HALF-ORDER GROWTH FROM SELF-GENERATED PRODUCT INHIBITION
Tungsten from WF₆ and H₂, inhibited by its own HF

1. Premises and conventions

Overall reaction: WF₆ + 3 H₂ → W + 6 HF.
One deposition event adds one W atom, consumes one WF₆ and releases ν HF molecules. Here ν = 6.

Symbols:
R = deposition events per area and time, in mol/(m² s)
c = WF₆ concentration in the gas at the surface
cp = HF concentration in the gas at the surface
k = rate coefficient of the HF-free surface, in m/s
K = adsorption constant of HF, in m³/mol
hp = transfer coefficient of HF through the gas film, in m/s

Premises:
(a) Steady state, flat surface, uniform temperature across surface and gas film.
(b) A surface site is either vacant or holds one HF. All sites are equivalent, and adsorbed molecules do not interact.
(c) Deposition is first order in WF₆ and needs a vacant site. The H₂ concentration is fixed, and its effect is contained in k.
(d) HF formed by deposition enters the gas at the surface. It blocks a site by adsorbing again from that gas.
(e) HF leaves through the film with a flux proportional to its concentration difference. No reaction takes place in the film.
(f) The feed contains no HF, so the HF concentration at the outer edge of the film is zero.
(g) WF₆ is undepleted: c equals its feed concentration.

2. Rate law of the blocked surface

Let θ be the fraction of sites holding HF. HF adsorbs at a rate ka cp (1 − θ) and desorbs at a rate kd θ, both per site. In steady state θ is constant, so the two rates are equal:

ka cp (1 − θ) = kd θ.

With K = ka/kd this becomes K cp (1 − θ) = θ. Solve for the vacant fraction:

1 − θ = 1/(1 + K cp).

By (c) the rate is k c times the vacant fraction:

R = k c/(1 + K cp).   (1)

3. HF balance

Deposition releases HF at the rate νR per area. The adsorbed amount is constant, so all of this HF crosses the film. By (e) and (f) the outward flux is hp (cp − 0). Hence

νR = hp cp, so cp = νR/hp.   (2)

The inhibitor concentration is therefore set by the growth rate itself. Faster growth raises cp, and a higher cp lowers the vacant fraction.

4. Closed equation for the rate

Insert (2) into (1) and multiply by the denominator:

R (1 + KνR/hp) = k c.

Define a = Kν/hp. Then

a R² + R − k c = 0.   (3)

The product of the two roots is −k c/a, which is negative. One root is thus positive and one negative. A deposition rate is positive, which selects

R = [−1 + √(1 + 4 a k c)]/(2a).

Restore a:

R = (hp/(2Kν)) [√(1 + 4Kνk c/hp) − 1].   (4)

This is the growth law under premises (a) to (g).

5. One dimensionless group

Define B = a k c = Kνk c/hp. It is the value K cp would take if deposition ran at the uninhibited rate k c. Equation (4) becomes

R/(k c) = [√(1 + 4B) − 1]/(2B).

Multiply numerator and denominator by √(1 + 4B) + 1. The numerator becomes 4B, and

R/(k c) = 2/[1 + √(1 + 4B)].   (5)

Weak inhibition, B → 0: the right side of (5) tends to 1, so R → k c. Growth is first order in WF₆.

Strong inhibition, B → ∞: the right side of (5) approaches 1/√B. Therefore R approaches

R∞ = k c/√B = √(k c hp/(Kν)).   (6)

Growth is half order in WF₆.

The approach to this limit follows from dividing (4) by (6):

R/R∞ = √(1 + 1/(4B)) − 1/(2√B).   (7)

The square of 1 + 1/(2√B) is 1 + 1/√B + 1/(4B), which exceeds 1 + 1/(4B). Hence R/R∞ < 1 for every positive B: the half-order formula is an upper bound on (4).

Origin of the exponent: when K cp is large, (1) reduces to R ≈ k c/(K cp). By (2), cp is proportional to R. So R² is proportional to c, and the square root follows.

6. Apparent order between the limits

Define n = d ln R/d ln c at fixed k, K, ν and hp. Differentiate (3):

(1 + 2aR) dR = k dc.

Multiply by c/R and replace k c by R(1 + aR):

n = (1 + aR)/(1 + 2aR).

From the positive root, 1 + 2aR = √(1 + 4B). Call this s. Then 1 + aR = (1 + s)/2, and

n = 1/2 + 1/(2√(1 + 4B)).   (8)

The order falls from 1 at B → 0 to 1/2 at B → ∞.

7. Sensitivity to HF removal

Now vary hp at fixed k, K, ν and c. Since a is proportional to 1/hp, da = −a dhp/hp. Differentiating (3) gives

(1 + 2aR) dR + R² da = 0.

Therefore

d ln R/d ln hp = aR/(1 + 2aR) = 1 − n.   (9)

A small relative change δ in hp changes R by the relative amount (1 − n)δ. In the strong limit this is δ/2. A position-dependent film coefficient then produces nonuniform growth even though WF₆ is undepleted.

8. Check on undepleted WF₆

Replace premise (g) by a film balance for WF₆. Let cb be its feed concentration and hr its transfer coefficient. One WF₆ is consumed per event, so

R = hr (cb − c), or c = cb − R/hr.

Insert this into R(1 + aR) = k c and collect powers of R:

a R² + (1 + k/hr) R − k cb = 0.

The positive root is

Rd = {−(1 + k/hr) + √[(1 + k/hr)² + 4 a k cb]}/(2a).   (10)

For hr → ∞, (10) returns (4) with c = cb. At finite hr, the difference between (10) and (4) measures the error caused by premise (g).

9. Numerical illustration: a model tungsten reactor

Given conditions: temperature T = 700 K, WF₆ partial pressure p = 10 Pa, no HF in the feed.

Assumed model parameters:
k = 1 m/s
K = 10⁵ m³/mol
hp = 10 m/s
hr = 4 m/s
molar density of the deposited film, ρ = 10⁵ mol/m³

Step 1. The ideal-gas law, with gas constant Rg, gives the feed concentration:
c = p/(Rg T) = 0.00172 mol/m³.

Step 2. The inhibition group is
B = Kνk c/hp = 103.

Step 3. Equation (4) gives
R = 1.61 × 10⁻⁴ mol/(m² s).
Each mole of events adds a film volume 1/ρ, so the thickness grows at
G = R/ρ = 1.61 nm/s.

Step 4. Equation (2) gives the HF concentration at the surface:
cp = νR/hp = 9.67 × 10⁻⁵ mol/m³.
Hence K cp = 9.67, and the vacant site fraction is 9.38 %.

Step 5. The half-order formula (6) gives
R∞ = 1.69 × 10⁻⁴ mol/(m² s),
which lies 5.05 % above the result of (4). The apparent order from (8) is n = 0.525.

Step 6. Raising c fourfold at fixed k, K and hp multiplies R by 2.05 according to (4). The half-order limit gives a factor 2, and first-order growth a factor 4.

The growth rate from (4) leaves the first-order line as the WF₆ partial pressure rises and approaches the half-order line from below. The thickness growth rate R/ρ is plotted against p together with its two limits, k c/ρ and R∞/ρ, at fixed T = 700 K, k = 1 m/s, K = 10⁵ m³/mol, hp = 10 m/s and ρ = 10⁵ mol/m³. The limiting lines cross at B = 1, which corresponds to p = 0.097 Pa.

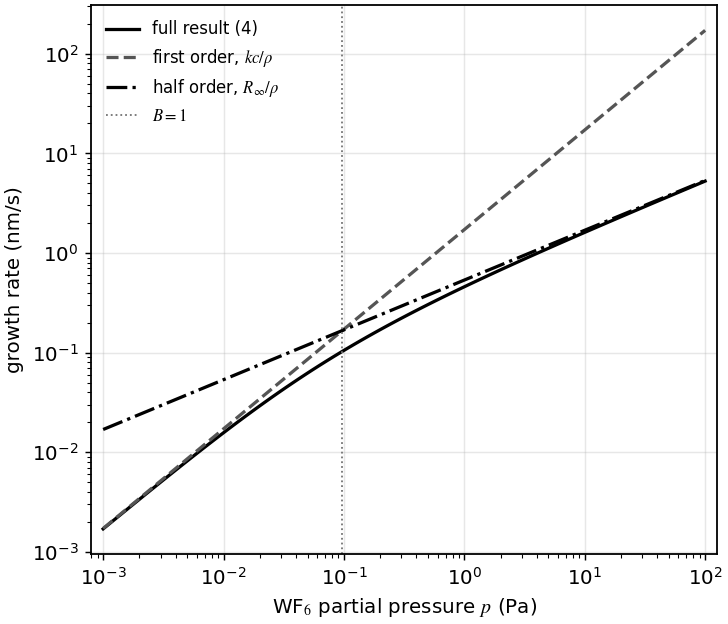

Step 7. With WF₆ depletion included, (10) gives
Rd = 1.59 × 10⁻⁴ mol/(m² s).
This is 1.22 % below the undepleted result.

These values belong to the model with the assumed parameters. Its growth rate is G = 1.61 nm/s, with an apparent WF₆ order of 0.525.